Dear colleague,

At a given undercooling, the free energy that drives a growth facet forward follows from three quantities: the melting temperature, the latent heat at melting, and the difference between the heat capacities of melt and crystal. Below I derive it in full, and then evaluate it for a facet undercooled by 10 K.

## Premises and sign conventions

Let a flat facet of a pure, one-component crystal, such as pure silicon, stand against its own melt. I use the following premises.

1. Both phases have the same constant pressure $p$, and the atoms that change phase do so at the facet temperature $T$.
2. The facet advances without changing its area, so its interface energy stays constant.
3. The crystal and the melt coexist in equilibrium at $T_m$, and $T<T_m$.
4. The undercooled melt has well-defined thermodynamic functions between $T$ and $T_m$, joined continuously to those of the melt at $T_m$.
5. The difference of the molar heat capacities is constant between $T$ and $T_m$.

Subscripts $l$ and $s$ denote melt and crystal. Every extensive quantity is taken per mole of atoms, and every difference between phases is melt minus crystal:

$$\Delta G=G_l-G_s,\quad \Delta H=H_l-H_s,\quad \Delta S=S_l-S_s,\quad \Delta C_p=C_{p,l}-C_{p,s}.$$

The undercooling is the one difference of another kind, $\Delta T=T_m-T>0$. The latent heat is $L=\Delta H(T_m)>0$, the heat absorbed on melting one mole at $T_m$.

When one mole freezes at fixed $T$ and $p$, the Gibbs energy of crystal plus melt changes by $G_s-G_l=-\Delta G$. Premise 2 ensures that no interface term is added. Thus $\Delta G$ is the free energy released on freezing, and a positive value favours growth.

## Step 1: the enthalpy difference at the facet

At constant pressure $dH=C_p\,dT$ in each phase. Integrating from $T$ up to $T_m$ gives

$$H_l(T)=H_l(T_m)-\int_T^{T_m}C_{p,l}\,dt,\qquad H_s(T)=H_s(T_m)-\int_T^{T_m}C_{p,s}\,dt.$$

Subtract the second relation from the first. The two enthalpies at $T_m$ combine to $L$, and the two integrands combine to the constant $\Delta C_p$:

$$\Delta H(T)=L-\Delta C_p\,\Delta T. \tag{1}$$

This is the heat given off when a mole freezes at the facet temperature. If the melt has the larger heat capacity, this heat is smaller than $L$. If the crystal has the larger heat capacity, it is larger than $L$.

Notice that the individual heat capacities may vary with temperature. The step needs a constant difference.

## Step 2: the entropy difference at the facet

Equilibrium at $T_m$ means $\Delta G(T_m)=0$. Since $\Delta G=\Delta H-T\Delta S$, this fixes the entropy of melting:

$$0=L-T_m\,\Delta S(T_m)\quad\Longrightarrow\quad \Delta S(T_m)=\frac{L}{T_m}.$$

Away from $T_m$, each phase obeys $dS=(C_p/T)\,dT$ at constant pressure. The same subtraction as before therefore gives

$$\Delta S(T)=\frac{L}{T_m}-\Delta C_p\int_T^{T_m}\frac{dt}{t}
=\frac{L}{T_m}-\Delta C_p\ln\frac{T_m}{T}. \tag{2}$$

The logarithm is positive because $T_m>T$. A positive $\Delta C_p$ thus lowers both the enthalpy difference and the entropy difference on undercooling. These two changes enter the free energy with opposite signs.

## Step 3: the free energy released

Insert (1) and (2) into $\Delta G=\Delta H-T\Delta S$:

$$\Delta G=L-\Delta C_p\,\Delta T-\frac{TL}{T_m}+T\,\Delta C_p\ln\frac{T_m}{T}.$$

The two terms with $L$ combine through

$$L-\frac{TL}{T_m}=L\,\frac{T_m-T}{T_m}=\frac{L\,\Delta T}{T_m}.$$

Collecting the two terms with $\Delta C_p$ gives the result:

$$\boxed{\;\Delta G=\frac{L\,\Delta T}{T_m}-\Delta C_p\left[\Delta T-T\ln\frac{T_m}{T}\right]\;} \tag{3}$$

I shall call the bracket $\Phi$:

$$\Phi=\Delta T-T\ln\frac{T_m}{T}.$$

It has the dimension of temperature and depends on $T$ and $T_m$ alone. No expansion in the undercooling has been made so far.

## Step 4: a check by differentiation

At constant pressure, $(\partial G/\partial T)_p=-S$ in each phase, so (3) must return the entropy difference (2). To differentiate it, note that $\Delta T$ has derivative $-1$ with respect to $T$, while

$$\frac{d}{dT}\left(T\ln\frac{T_m}{T}\right)=\ln\frac{T_m}{T}-1.$$

Hence

$$\frac{d\Phi}{dT}=-1-\ln\frac{T_m}{T}+1=-\ln\frac{T_m}{T},$$

and therefore

$$-\frac{d\Delta G}{dT}=\frac{L}{T_m}-\Delta C_p\ln\frac{T_m}{T}=\Delta S(T).$$

At $T=T_m$, equation (3) also gives $\Delta G=0$. The slope and the value at one point fix the function, so this check confirms every term of (3), including the signs.

A second differentiation gives

$$\frac{d^2\Delta G}{dT^2}=-\frac{\Delta C_p}{T}. \tag{4}$$

The latent heat sets the slope of the driving force at the melting point, and the heat-capacity difference sets its curvature.

## Step 5: the order and sign of the correction

To see how large $\Phi$ can be, write it as one integral:

$$\Phi=\int_T^{T_m}\left(1-\frac{T}{t}\right)dt=\int_T^{T_m}\frac{t-T}{t}\,dt. \tag{5}$$

The first form integrates to $\Delta T-T\ln(T_m/T)$, as required. In the second form the integrand is positive for $t>T$, so $\Phi>0$ at every positive undercooling.

The sign of the correction follows at once. With $\Delta C_p>0$, the driving force lies below the linear term $L\Delta T/T_m$. With $\Delta C_p<0$, it lies above. With $\Delta C_p=0$, the linear term is the whole result under the stated premises.

The integral also gives bounds. Between its limits, $T\le t\le T_m$, so

$$\frac{t-T}{T_m}\le\frac{t-T}{t}\le\frac{t-T}{T}.$$

Because $\int_T^{T_m}(t-T)\,dt=\Delta T^2/2$, integration yields

$$\frac{\Delta T^2}{2T_m}\le\Phi\le\frac{\Delta T^2}{2T}. \tag{6}$$

As $T$ approaches $T_m$, the two bounds approach each other in ratio. The correction therefore begins at second order in the undercooling, with coefficient $1/(2T_m)$ in $\Phi$.

The upper bound also tells you when growth is certain to be favoured for a positive $\Delta C_p$. From (3) and (6),

$$\Delta G\ge\Delta T\left(\frac{L}{T_m}-\frac{\Delta C_p\,\Delta T}{2T}\right),$$

so $\Delta C_p\,\Delta T/(2T)<L/T_m$ is a sufficient condition for $\Delta G>0$. For $\Delta C_p\le0$, both parts of (3) are nonnegative and the first is positive, so $\Delta G>0$ for every $0<T<T_m$ covered by the premises.

## Step 6: the full series

Set $x=\Delta T/T_m$, so that $0<x<1$ and $T=T_m(1-x)$. Then $\ln(T_m/T)=-\ln(1-x)$, and

$$\frac{\Phi}{T_m}=x+(1-x)\ln(1-x).$$

For $0<x<1$, use $\ln(1-x)=-\sum_{n\ge1}x^n/n$. Multiplication by $1-x$ gives

$$(1-x)\ln(1-x)=-\sum_{n\ge1}\frac{x^n}{n}+\sum_{n\ge2}\frac{x^n}{n-1}
=-x+\sum_{n\ge2}\frac{x^n}{n(n-1)}.$$

In the last step I used $1/(n-1)-1/n=1/[n(n-1)]$. The term $-x$ cancels the leading $x$ in $\Phi/T_m$, which leaves

$$\Phi=T_m\sum_{n\ge2}\frac{x^n}{n(n-1)}
=\frac{\Delta T^2}{2T_m}+\frac{\Delta T^3}{6T_m^2}+\cdots. \tag{7}$$

The free energy released is consequently

$$\Delta G=\frac{L\,\Delta T}{T_m}-\frac{\Delta C_p\,\Delta T^2}{2T_m}-\frac{\Delta C_p\,\Delta T^3}{6T_m^2}-\cdots. \tag{8}$$

The quadratic coefficient agrees with (4): half the second derivative at $T_m$ is $-\Delta C_p/(2T_m)$.

Dividing the quadratic term by the linear one gives the leading relative correction,

$$r=-\frac{\Delta C_p\,\Delta T}{2L}. \tag{9}$$

The melting temperature has cancelled. What matters at this order is half the change in the heat of freezing, measured against the latent heat itself.

## Where the factor one half comes from

It is tempting to repair the linear formula by replacing $L$ with the heat of freezing at the facet, $\Delta H(T)$ from (1). That replacement would give

$$\frac{\Delta H(T)\,\Delta T}{T_m}=\frac{L\,\Delta T}{T_m}-\frac{\Delta C_p\,\Delta T^2}{T_m}.$$

Its quadratic term is twice the one in (8). To see why, compare the changes in enthalpy and entropy separately. Relative to constant $\Delta H=L$ and $\Delta S=L/T_m$, the enthalpy contributes $-\Delta C_p\,\Delta T$ to $\Delta G$. The entropy contributes

$$+T\,\Delta C_p\ln\frac{T_m}{T}=\Delta C_p\,(\Delta T-\Phi).$$

The first-order parts cancel, and $-\Delta C_p\,\Phi$ remains. The correction to the driving force is the small remainder of this cancellation, so changing the enthalpy without treating the entropy consistently gives the wrong coefficient.

There is a replacement that does give the correct quadratic term. Average the heat of freezing over the interval from $T$ to $T_m$:

$$\overline{\Delta H}=\frac{1}{\Delta T}\int_T^{T_m}\left[L-\Delta C_p(T_m-t)\right]dt=L-\frac{\Delta C_p\,\Delta T}{2}.$$

Then $\overline{\Delta H}\,\Delta T/T_m$ reproduces (8) through second order. The cubic term is absent from this form, whereas (3) contains it.

## What the released free energy means

The quantity $\Delta G$ must be kept apart from the heat that leaves the facet. Let the surroundings act as a heat reservoir at the facet temperature $T$. When one mole freezes, the reservoir receives the heat $\Delta H(T)$ and gains the entropy $\Delta H(T)/T$. Crystal plus melt changes its entropy by $-\Delta S(T)$. The total entropy produced is

$$\sigma=\frac{\Delta H(T)}{T}-\Delta S(T)=\frac{\Delta G}{T}. \tag{10}$$

Thus the heat of freezing is $\Delta H$, while $\Delta G$ measures the irreversibility of freezing at $T$. At $T_m$ the heat is still $L$, but the entropy production vanishes. The second law then gives the same direction as the sign convention: freezing at a fixed temperature can proceed spontaneously when $\Delta G>0$.

## A facet undercooled by 10 K

For the numbers, take a model elemental semiconductor growing from its melt. Its assumed parameters are a melting temperature $T_m$ of 1700 K, a latent heat $L$ of 50000 J/mol, and a heat-capacity difference $\Delta C_p$ of −2 J/(mol K). The negative sign means that the model crystal has the larger heat capacity. The results below belong to this model and are not measured properties of silicon.

An undercooling of 10 K puts the facet at 1690 K. The linear term and the bracket are

| Quantity | Value |
|---|---:|
| $L\,\Delta T/T_m$ | 294.118 J/mol |
| $\Phi$ | 0.02947 K |
| $-\Delta C_p\,\Phi$ | 0.05894 J/mol |
| $\Delta G$ from (3) | 294.177 J/mol |

The correction is positive, as it must be for a negative $\Delta C_p$. Its ratio to the linear term is 2.00 × 10⁻⁴, less than one thousandth. The leading estimate (9) gives 2.00 × 10⁻⁴.

The separate enthalpy and entropy terms lead to the same answer. Equation (1) gives $\Delta H(T)$ as 50020.000 J/mol, and equation (2) gives $T\Delta S(T)$ as 49725.823 J/mol. Their difference is the free energy in the table.

Undercooling is varied in the plot of the correction to the linear term, with $T_m$ fixed at 1700 K and $\Delta C_p$ at −2 J/(mol K). The quadratic term of (8) follows the full correction closely and falls slightly below it at large $\Delta T$. Replacing $L$ by the heat of freezing at the facet, $\Delta H(T)$, gives nearly twice the full correction.

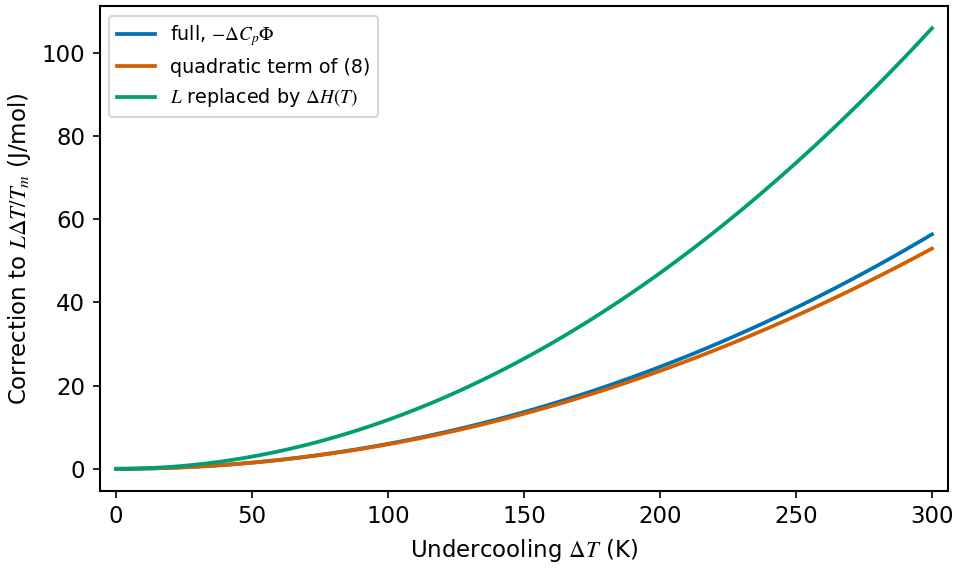

You can also express the correction as a temperature. In the linear formula, one obtains the same change in driving force by changing the undercooling by

$$\delta T=-\frac{T_m\,\Delta C_p\,\Phi}{L},$$

which is 0.00200 K here. For this model, neglecting the heat-capacity difference therefore has the same effect on the calculated driving force as reading the undercooling too low by that amount.

Divided by Avogadro's constant, the complete result is a free energy release of **3.049 meV per atom** at the facet.